# Dimer and tetramer pressures at a fixed group V supply

The feed of a chloride or hydride vapour epitaxy reactor sets how many arsenic atoms the gas carries. The chemical potential that drives deposition depends on how those atoms are shared between dimers, $\mathrm{As_2}$, and tetramers, $\mathrm{As_4}$. Two equations fix the sharing: the equilibrium condition and the conservation of atoms. We derive both, solve them for the two partial pressures, and connect the solution to the feed composition and to the driving force for growth.

## 1. Premises and conventions

The derivation rests on five premises.

1. The gas is an ideal mixture at a uniform temperature $T$ and total pressure $p_{\mathrm{tot}}$.
2. The arsenic precursor has reacted completely, and all arsenic in the gas is present as $\mathrm{As_2}$ or $\mathrm{As_4}$.
3. The two species are in equilibrium through the reaction $\mathrm{As_4} \rightleftharpoons 2\,\mathrm{As_2}$.
4. No solid or liquid takes up or releases arsenic in the zone considered. In a reactor, the results therefore describe the gas before deposition has depleted it.
5. The number of arsenic atoms per unit volume is prescribed. Section 7 relates this number to the feed of a reactor held at constant total pressure.

The subscripts 2 and 4 label the dimer and the tetramer. Their amounts in moles are $n_2$ and $n_4$, their partial pressures are $p_2$ and $p_4$, and their molar chemical potentials are $\mu_2$ and $\mu_4$. The gas constant is $R$. A superscript $\circ$ marks the standard state, which is the pure ideal gas at the standard pressure $p^\circ$ and the temperature $T$. Reaction enthalpies, entropies and Gibbs energies are counted per mole of tetramer dissociated.

## 2. The equilibrium condition

By premise 1, the chemical potential of each species depends on its own partial pressure as

$$
\mu_i = \mu_i^\circ(T) + RT\ln\frac{p_i}{p^\circ}, \qquad i = 2, 4. \tag{1}
$$

Let a small amount $d\xi$ of tetramer dissociate, so that $dn_4 = -d\xi$ and $dn_2 = 2\,d\xi$. The free energy then changes by

$$
\mu_2\,dn_2 + \mu_4\,dn_4 = (2\mu_2 - \mu_4)\,d\xi .
$$

This expression is the change of the Helmholtz energy at fixed temperature and volume, and also the change of the Gibbs energy at fixed temperature and total pressure. In either case equilibrium requires it to vanish:

$$
2\mu_2 = \mu_4 . \tag{2}
$$

Define the standard Gibbs energy of dissociation as $\Delta G^\circ = 2\mu_2^\circ - \mu_4^\circ$. Inserting (1) gives

$$
2\mu_2 - \mu_4 = \Delta G^\circ + RT\ln\frac{p_2^2}{p_4\,p^\circ}.
$$

Setting this to zero and taking the exponential yields the law of mass action,

$$
\frac{p_2^2}{p_4} = K, \qquad K = p^\circ\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{3}
$$

With this convention $K$ has the dimension of pressure. It depends on temperature and is independent of the total pressure and of the other gases present. It belongs to the reaction as written: the constant for the reverse reaction is $1/K$, and the constant for $\tfrac12\mathrm{As_4} \rightleftharpoons \mathrm{As_2}$ is $\sqrt{K}$.

In terms of $K$, the slope of the free energy along the reaction is $RT\ln[p_2^2/(Kp_4)]$. At fixed volume, dissociation raises $p_2$ and lowers $p_4$, so this slope increases steadily with $\xi$. The state (3) is therefore a minimum of the free energy, and the equilibrium is stable.

Writing $\Delta G^\circ = \Delta H^\circ - T\Delta S^\circ$ and applying the van 't Hoff equation gives the temperature dependence,

$$
K = p^\circ\exp\left(\frac{\Delta S^\circ}{R} - \frac{\Delta H^\circ}{RT}\right), \qquad \frac{d\ln K}{dT} = \frac{\Delta H^\circ}{RT^2}. \tag{4}
$$

For an endothermic dissociation, $\Delta H^\circ > 0$, the constant rises with temperature.

## 3. The atom balance

A dimer holds two atoms and a tetramer holds four, so the amount of arsenic atoms in a volume $V$ is $n = 2n_2 + 4n_4$. The reaction leaves this amount unchanged, because $2(2\,d\xi) + 4(-d\xi) = 0$, and by premise 4 no other process alters it. Multiplying by $RT/V$ and using the ideal gas law $p_i = n_iRT/V$ gives

$$
P \equiv \frac{nRT}{V} = 2p_2 + 4p_4 . \tag{5}
$$

We call $P$ the **atomic supply**. It is the pressure that the arsenic would exert if every atom were a separate particle. Premise 5 fixes its value at a given temperature.

Let $f$ be the fraction of the arsenic atoms that are bound in dimers. By (5),

$$
f = \frac{2p_2}{P}, \qquad p_2 = \frac{fP}{2}, \qquad p_4 = \frac{(1-f)P}{4}. \tag{6}
$$

The pressure that the arsenic molecules exert together is then

$$
p_2 + p_4 = \frac{(1+f)P}{4}. \tag{7}
$$

It lies between $P/4$ and $P/2$ and changes as the reaction proceeds. Fixing the atomic supply is thus a different condition from fixing the sum of the two partial pressures.

## 4. Solving for the two pressures

Equation (3) gives $p_4 = p_2^2/K$. Substituting this into (5) eliminates the tetramer:

$$
\frac{4}{K}\,p_2^2 + 2p_2 - P = 0 .
$$

Multiply by $K/4$ and add $(K/4)^2$ to both sides to complete the square:

$$
\left(p_2 + \frac{K}{4}\right)^2 = \frac{K^2}{16} + \frac{KP}{4} = \frac{K^2}{16}\left(1 + \frac{4P}{K}\right).
$$

The negative square root would make $p_2$ negative and is rejected. The positive root gives a positive $p_2$, because the last bracket exceeds one for any $P > 0$. There is therefore a single physical solution:

$$
\boxed{\,p_2 = \frac{K}{4}\left[\sqrt{1 + \frac{4P}{K}} - 1\right]\,} \tag{8}
$$

The tetramer pressure follows from $p_4 = p_2^2/K$:

$$
\boxed{\,p_4 = \frac{K}{16}\left[\sqrt{1 + \frac{4P}{K}} - 1\right]^2\,} \tag{9}
$$

To check the atom balance, introduce the reduced supply $u = P/K$ and the abbreviation $s = \sqrt{1+4u}$. Then

$$
2p_2 + 4p_4 = \frac{K}{4}(s-1)\left[2 + (s-1)\right] = \frac{K}{4}(s^2-1) = P,
$$

as required. The same identity, $s^2 - 1 = 4u$, turns $s-1$ into $4u/(s+1)$. This gives a form that avoids subtracting two nearly equal numbers when $u$ is small:

$$
p_2 = \frac{P}{1+\sqrt{1+4u}}, \qquad f = \frac{2}{1+\sqrt{1+4u}}. \tag{10}
$$

Supply and temperature thus act on the dimer fraction through the single ratio $u$. As $u$ grows from zero to infinity, $f$ falls steadily from one to zero.

To find the supply that produces a chosen dimer fraction, insert (6) into (3). This gives $K = f^2P/(1-f)$, or

$$
u = \frac{1-f}{f^2}. \tag{11}
$$

## 5. The two limits and the crossover

**Low supply, $P \ll K$.** For $u < 1/4$ the binomial series gives $s = 1 + 2u - 2u^2 + 4u^3 - \dots$, and (8) and (9) become

$$
p_2 = \frac{P}{2}\left(1 - u + 2u^2 - \dots\right), \qquad p_4 = \frac{P^2}{4K}\left(1 - 2u + \dots\right). \tag{12}
$$

Dimers dominate. To leading order their pressure is half the atomic supply and does not depend on $K$. The tetramers hold a fraction $1 - f \approx u$ of the atoms, and their pressure grows as the square of the supply.

**High supply, $P \gg K$.** Taking the large term out of the root gives $s = 2\sqrt{u}\,\sqrt{1 + 1/(4u)} = 2\sqrt{u} + O(u^{-1/2})$. Equations (8) and (9) become

$$
p_2 = \frac{\sqrt{KP}}{2}\left[1 - \frac{1}{2\sqrt{u}} + O\!\left(\frac1u\right)\right], \qquad
p_4 = \frac{P}{4}\left[1 - \frac{1}{\sqrt{u}} + O\!\left(\frac1u\right)\right]. \tag{13}
$$

Tetramers dominate, with a pressure of one quarter of the supply to leading order. The dimers hold a fraction $f \approx 1/\sqrt{u}$ of the atoms. Their share shrinks as the supply rises, yet their pressure keeps growing, as the square root of the supply.

**The crossover.** Equal sharing can refer to atoms or to molecules. The two species hold equal numbers of atoms when $f = 1/2$, which by (11) occurs at $P/K$ = 2. They have equal partial pressures when the ratio $p_2/p_4 = 2f/(1-f)$, obtained from (6), equals one. That requires $f = 1/3$ and hence $P/K$ = 6, where $p_2 = p_4 = K$. The table adds the two points at which one species holds nine tenths of the atoms.

| Dimer fraction $f$ | Reduced supply $P/K$ | Pressure ratio $p_2/p_4$ |
|---|---|---|
| 9/10 | 0.123 | 18 |
| 1/2 | 2 | 2 |
| 1/3 | 6 | 1 |
| 1/10 | 90 | 0.222 |

Passing from the first row to the last takes a factor of 729 in $P/K$. Throughout this range each species holds at least one tenth of the arsenic.

The dimer pressure bends from slope 1 to slope 1/2 in the logarithmic plot of $p_2/K$ and $p_4/K$ against $P/K$, staying below the leading terms of both (12) and (13). The tetramer curve is twice as steep at every supply. It is still the lower curve at $P/K$ = 2, where the atoms are shared equally, and overtakes the dimer curve at $P/K$ = 6.

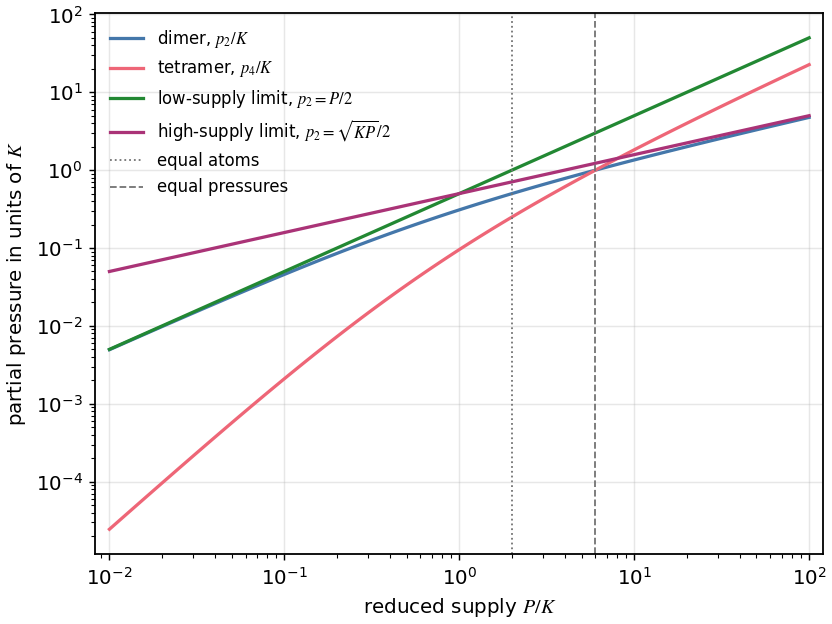

## 6. Response to supply and temperature

The response to a small change of conditions follows from differentiating the two governing equations. Dividing the differential of (5) by $P$ and using (6) gives

$$
d\ln P = f\,d\ln p_2 + (1-f)\,d\ln p_4 .
$$

The logarithmic differential of (3) is

$$
d\ln p_4 = 2\,d\ln p_2 - d\ln K .
$$

Substituting the second relation into the first gives $d\ln P = (2-f)\,d\ln p_2 - (1-f)\,d\ln K$. Solving for the dimer and substituting back for the tetramer yields

$$
d\ln p_2 = \frac{d\ln P + (1-f)\,d\ln K}{2-f}, \qquad
d\ln p_4 = \frac{2\,d\ln P - f\,d\ln K}{2-f}. \tag{14}
$$

At fixed temperature the dimer pressure therefore follows a local power law in the supply, with exponent $1/(2-f)$. This exponent falls from 1 at low supply to 1/2 at high supply, in agreement with (12) and (13). The exponent for the tetramer is twice as large and falls from 2 to 1.

At fixed supply, combining (14) with (4) gives

$$
\left(\frac{\partial\ln p_2}{\partial T}\right)_P = \frac{1-f}{2-f}\,\frac{\Delta H^\circ}{RT^2}. \tag{15}
$$

For endothermic dissociation, heating raises the dimer pressure and lowers the tetramer pressure. The effect on the dimer vanishes as $f$ approaches one, when no tetramers remain to dissociate.

If $\Delta H^\circ$ and $\Delta S^\circ$ are taken as independent of temperature, the condition $K = P/2$ can be solved with (4). It gives the temperature at which the atoms are shared equally,

$$
T_{1/2} = \frac{\Delta H^\circ}{\Delta S^\circ - R\ln\left[P/(2p^\circ)\right]}, \tag{16}
$$

provided that the numerator and denominator are positive. Dimers hold most of the atoms above this temperature, and a smaller supply lowers it.

## 7. From the reactor feed to the atomic supply

At constant total pressure, dissociation expands the gas, so $P$ depends to some degree on $f$. To evaluate this dependence, assume steady flow in which all species travel together, and follow the parcel formed from one mole of feed.

Let the feed contain a mole fraction $x$ of arsine. Each $\mathrm{AsH_3}$ molecule yields one arsenic atom and 3/2 molecules of hydrogen. Assume that the other feed gases, such as hydrogen, hydrogen chloride and the group III chlorides, pass through the zone unchanged. The parcel then holds $x$ moles of arsenic atoms and $1 - x + 3x/2 = 1 + x/2$ moles of arsenic-free gas. The ratio of these amounts is

$$
r = \frac{x}{1 + x/2}, \tag{17}
$$

and it is unaffected by the sharing between dimers and tetramers.

For an arsenic trichloride feed reduced completely by hydrogen, each $\mathrm{AsCl_3}$ molecule consumes 3/2 molecules of $\mathrm{H_2}$ and yields three of $\mathrm{HCl}$. The arsenic-free amount is $1 - x - 3x/2 + 3x = 1 + x/2$, so (17) holds for this feed too, before any reaction with a metal source.

Partial pressures in an ideal mixture are proportional to amounts, and the arsenic-free gas exerts the pressure $p_{\mathrm{tot}} - p_2 - p_4$. Hence

$$
P = r\,(p_{\mathrm{tot}} - p_2 - p_4). \tag{18}
$$

Inserting (7) and collecting the terms in $P$ gives

$$
P = \frac{P_0}{1 + r(1+f)/4}, \qquad P_0 \equiv r\,p_{\mathrm{tot}} . \tag{19}
$$

The nominal supply $P_0$ is set by the feed and the reactor pressure, and it is independent of temperature. Since $0 < f < 1$, the ratio $P_0/P$ lies between $1 + r/4$ and $1 + r/2$. By (14), $p_2$ rises with $P$ with an exponent below one. Using $P_0$ in place of $P$ in (8) therefore overestimates $p_2$ by a relative amount smaller than $r/2$. A dilute feed, $r \ll 1$, meets premise 5 within this bound.

For a feed of any concentration, equate (5) and (18) to obtain $(2+r)p_2 + (4+r)p_4 = P_0$. With $p_4 = p_2^2/K$ this is again a quadratic equation, and its positive root is

$$
p_2 = \frac{2P_0}{(2+r) + \sqrt{(2+r)^2 + 4(4+r)P_0/K}}. \tag{20}
$$

Letting $r$ tend to zero at fixed $P_0$ recovers (10).

## 8. Consequence for the growth driving force

Equation (2) allows a single chemical potential to be assigned to an arsenic atom, whichever molecule carries it:

$$
\mu_{\mathrm{As}} = \frac{\mu_2}{2} = \frac{\mu_4}{4} = \frac{\mu_2^\circ}{2} + \frac{RT}{2}\ln\frac{p_2}{p^\circ}. \tag{21}
$$

Take the deposition reaction for each component of InGaAs, with M standing for Ga or In, to be

$$
\mathrm{MCl} + \tfrac12\,\mathrm{As_2} + \tfrac12\,\mathrm{H_2} \rightarrow \mathrm{MAs\,(in\ the\ alloy)} + \mathrm{HCl}.
$$

Define the driving force $D_{\mathrm{M}}$ as the decrease in Gibbs energy per mole deposited from the arriving gas, and the supersaturation ratio as $S_{\mathrm{M}} = \exp(D_{\mathrm{M}}/RT)$. Then

$$
D_{\mathrm{M}} = \mu_{\mathrm{MCl}} + \mu_{\mathrm{As}} + \tfrac12\mu_{\mathrm{H_2}} - \mu_{\mathrm{MAs}} - \mu_{\mathrm{HCl}} .
$$

By (21), writing the reaction with $\tfrac14\mathrm{As_4}$ gives the same driving force. At fixed temperature, alloy composition and pressures of the other gases, $S_{\mathrm{M}}$ is proportional to $\sqrt{p_2}$. Its local exponent in the supply is therefore $1/[2(2-f)]$, which lies between 1/4 and 1/2. The arsenic term cancels in the difference $D_{\mathrm{Ga}} - D_{\mathrm{In}}$, so a change in $p_2$ shifts both driving forces equally.

These relations give the error made by counting a single arsenic species. Assigning all atoms to dimers replaces $p_2$ by $P/2$, and assigning all atoms to tetramers replaces $p_4$ by $P/4$. By (1) and (6), the two choices raise $\mu_{\mathrm{As}}$ by

$$
\delta_2 = -\frac{RT}{2}\ln f, \qquad \delta_4 = -\frac{RT}{4}\ln(1-f), \tag{22}
$$

respectively. Both are positive, so both choices overestimate the supersaturation ratio, by the factors $f^{-1/2}$ and $(1-f)^{-1/4}$. Subtracting and using (11) gives $\delta_2 - \delta_4 = (RT/4)\ln u$. The all-dimer choice has the smaller error for $P < K$, and the all-tetramer choice has the smaller error for $P > K$.

Equations (8) to (15) hold under premises 1 to 5, and (17) to (20) replace premise 5 by the stated flow assumptions. The derivation of (8) used no property of arsenic beyond the dimer and tetramer stoichiometry. It therefore applies to $\mathrm{P_4} \rightleftharpoons 2\,\mathrm{P_2}$ under the same premises, with the constant $K$ of phosphorus.

## 9. Numerical illustration: low-pressure InGaAs growth

Consider a model reactor for InGaAs growth at a total pressure of 0.01 atm and a temperature of 1000 K, fed with an arsine mole fraction of 0.01. The standard pressure is 1 atm. For the dissociation we assume the round, temperature-independent model parameters $\Delta H^\circ$ = 230 kJ/mol and $\Delta S^\circ$ = 150 J/(mol K). The results below belong to this model.

**Equilibrium constant and supply.** Equation (4) gives $K$ = 6.63 × 10⁻⁵ atm. Equation (17) gives $r$ = 0.00995, so the nominal supply is $P_0$ = 9.95 × 10⁻⁵ atm. Taking $P = P_0$, the reduced supply is $u$ = 1.50, which lies in the crossover range of Section 5.

**Partial pressures.** Equations (8) to (10) give the following values.

| Quantity | Value |
|---|---|
| Dimer pressure $p_2$ | 2.73 × 10⁻⁵ atm |
| Tetramer pressure $p_4$ | 1.12 × 10⁻⁵ atm |
| Pressure ratio $p_2/p_4$ | 2.43 |
| Fraction of atoms in dimers $f$ | 0.548 |

**Check of the fixed-supply premise.** The constant-pressure solution (20) gives a dimer pressure of 2.72 × 10⁻⁵ atm. The tabulated value exceeds it by 0.27 %, within the bound $r/2$ = 0.50 %.

**Sensitivity.** The local exponent of the dimer pressure in the supply is 0.689. By (15), heating at fixed supply raises the dimer pressure by 0.86 % per kelvin. By (16), the atoms are shared equally at 990 K, so the operating point lies on the dimer side of that temperature.

**Driving force.** Counting all the arsenic as dimers would overestimate the supersaturation ratio by a factor of 1.35, and counting it all as tetramers would overestimate it by a factor of 1.22. The second error is the smaller one, as $u > 1$ requires.

**Role of the reactor pressure.** The nominal supply is proportional to the total pressure. At 1 atm, the same feed and temperature would give $u$ = 150 and leave 7.8 % of the arsenic atoms in dimers. Lowering the pressure to 0.01 atm raises that share to 55 %, which makes the dimer the main carrier of arsenic in the model reactor.